# When does the force-field law for solar modulation simplify?

**Question.** I need the primary proton spectrum as input for a soft-error estimate. For solar minimum I take a modulation potential $\phi=$ 400 MV. How strongly are 1 GeV protons suppressed, and what does the law reduce to when energy, potential or mass is small or large?

## Answer

For these protons the kinematic factor is 0.627. With the model spectrum below, their intensity is 0.334 of the boundary value at the same energy. Neither number lies deep in a limiting regime, so use the full law.

### The law and its premises

Take a quasi-steady, spherical flow with outward wind speed $V(r)$ and phase-space density $f(r,p)$. Let the diffusion coefficient be $\kappa=\beta R\,\kappa_1(r)$, with $\beta=v/c$ and rigidity $R=pc/(Ze)$. Zero net streaming means

$$\frac{\partial f}{\partial r}+\frac{Vp}{3\kappa}\frac{\partial f}{\partial p}=0 .$$

So $f$ is constant along curves with $dp/dr=Vp/(3\kappa)$. Since $dE=\beta c\,dp$, the energy on such a curve obeys $dE/dr=ZeV/(3\kappa_1)$. From $r$ to the outer boundary $r_b$, the energy per nucleon therefore rises by

$$F=\frac ZA e\phi,\qquad \phi=\int_r^{r_b}\frac{V}{3\kappa_1}\,dr' .$$

Let $T$ be kinetic energy per nucleon and $m$ rest energy per nucleon. The intensity per unit $T$ is $J\propto p^2f$, and $p^2\propto T(T+2m)$. Hence

$$J(T)=J_{\rm out}(T+F)\,K,\qquad K=\frac{T(T+2m)}{(T+F)(T+F+2m)} .$$

### Dimensional analysis

$K$ is dimensionless and depends on three energies, so two ratios suffice. With $x=T/m$ and $y=F/m$,

$$K=\frac{x(x+2)}{(x+y)(x+y+2)} .$$

At fixed $T$ and $m$, doubling $\phi$ has the same effect as doubling $Z/A$. Your protons have $x=$ 1.07 and $y=$ 0.426.

### Limits with leading corrections

Expanding $K$ in the small ratio of each regime gives:

| Regime | $K$ through the leading correction |
|---|---|
| $F\ll T$ | $1-\dfrac{2(T+m)F}{T(T+2m)}$ |
| $F\gg T+2m$ | $\dfrac{T(T+2m)}{F^2}\left[1-\dfrac{2(T+m)}{F}\right]$ |
| $T\ll F,m$ | $\dfrac{2mT}{F(F+2m)}\left[1+T\left(\dfrac1{2m}-\dfrac1F-\dfrac1{F+2m}\right)\right]$ |
| $T\gg F,m$ | $1-\dfrac{2F}{T}$ |
| $m\gg T+F$ | $\dfrac{T}{T+F}\left[1-\dfrac{F}{2m}\right]$ |
| $m\ll T$ | $\left(\dfrac{T}{T+F}\right)^2\left[1+\dfrac{2mF}{T(T+F)}\right]$ |

The third row implies $J\propto T$ at low energy for any $J_{\rm out}$ that is continuous and nonzero at $F$. A range with $K\propto T^2$ requires $2m\ll T\ll F$. It is absent here because $F<2m$.

The two mass limits also bound the answer. Since $(T+2m)/(T+F+2m)$ lies between $T/(T+F)$ and 1,

$$\left(\frac{T}{T+F}\right)^2<K<\frac{T}{T+F}\qquad(m,F,T>0).$$

For your protons this reads 0.510 < 0.627 < 0.714. The small-$F$ row gives 0.461, which is too low.

The full factor $K$ runs nearer the upper bound at low energy and nearer the lower bound at high energy. The curves show $K$ and its two mass limits against $T$ for protons at a fixed $\phi=$ 400 MV, with a vertical line at your energy of 1 GeV.

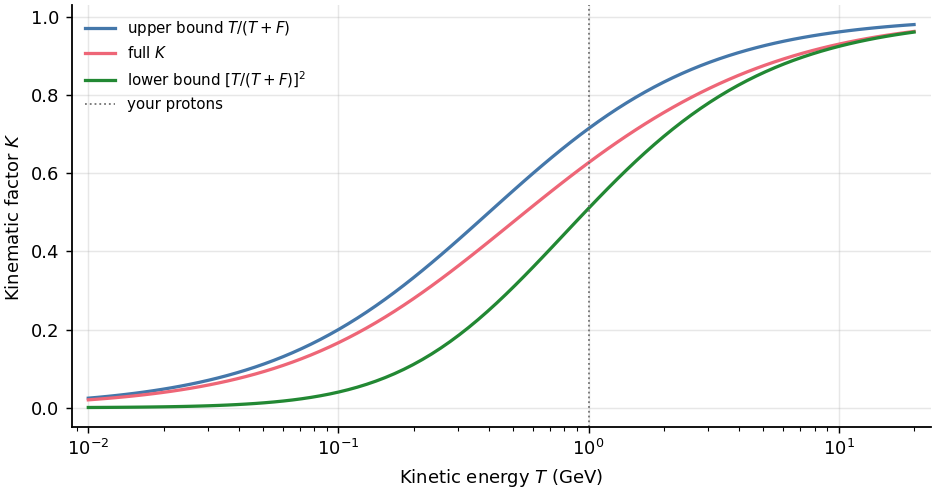

### Adding a spectrum

The suppression at fixed energy, $M=J(T)/J_{\rm out}(T)$, also needs the slope of $J_{\rm out}$. As a model, take $J_{\rm out}\propto p^{-\gamma}$ with an assumed $\gamma=$ 2.7. Then

$$M=K^s,\qquad s=1+\frac{\gamma}{2},$$

and for small $F$ the first-order reduction is $s$ times that of $K$.

### Where the crossovers lie

Define a crossover by $K=1/q$ with $q>1$. Half the kinematic factor means $q=2$; half the intensity, $M=1/2$, means $q=2^{1/s}$. Solving the quadratic for $F$ or for $T$ gives

$$F_q=\sqrt{m^2+qT(T+2m)}-(T+m),$$

$$T_q=-m+\frac{F+\sqrt{qF^2+(q-1)^2m^2}}{q-1}.$$

The crossover energy has its own two regimes:

$$T_q\simeq\frac{F}{q-1}+\frac{qF^2}{2(q-1)^2m}\quad(F\to0),$$

$$T_q\simeq\frac{F}{\sqrt q-1}-m\quad(F\to\infty).$$

They exchange roles where the two terms under the root are equal, at $F=(q-1)m/\sqrt q$.

For protons the numbers are:

| Criterion | $T_q$ at your $\phi$ | $\phi$ needed at your $T$ |
|---|---|---|
| $K=1/2$ | 557 MeV | 637 MV |
| $M=1/2$ (model spectrum) | 1870 MeV | 240 MV |

Your energy lies above the first crossover and below the second. The kinematic factor alone removes less than half of the intensity. Sampling the falling model spectrum at $T+F$ instead of $T$ takes the total loss past one half.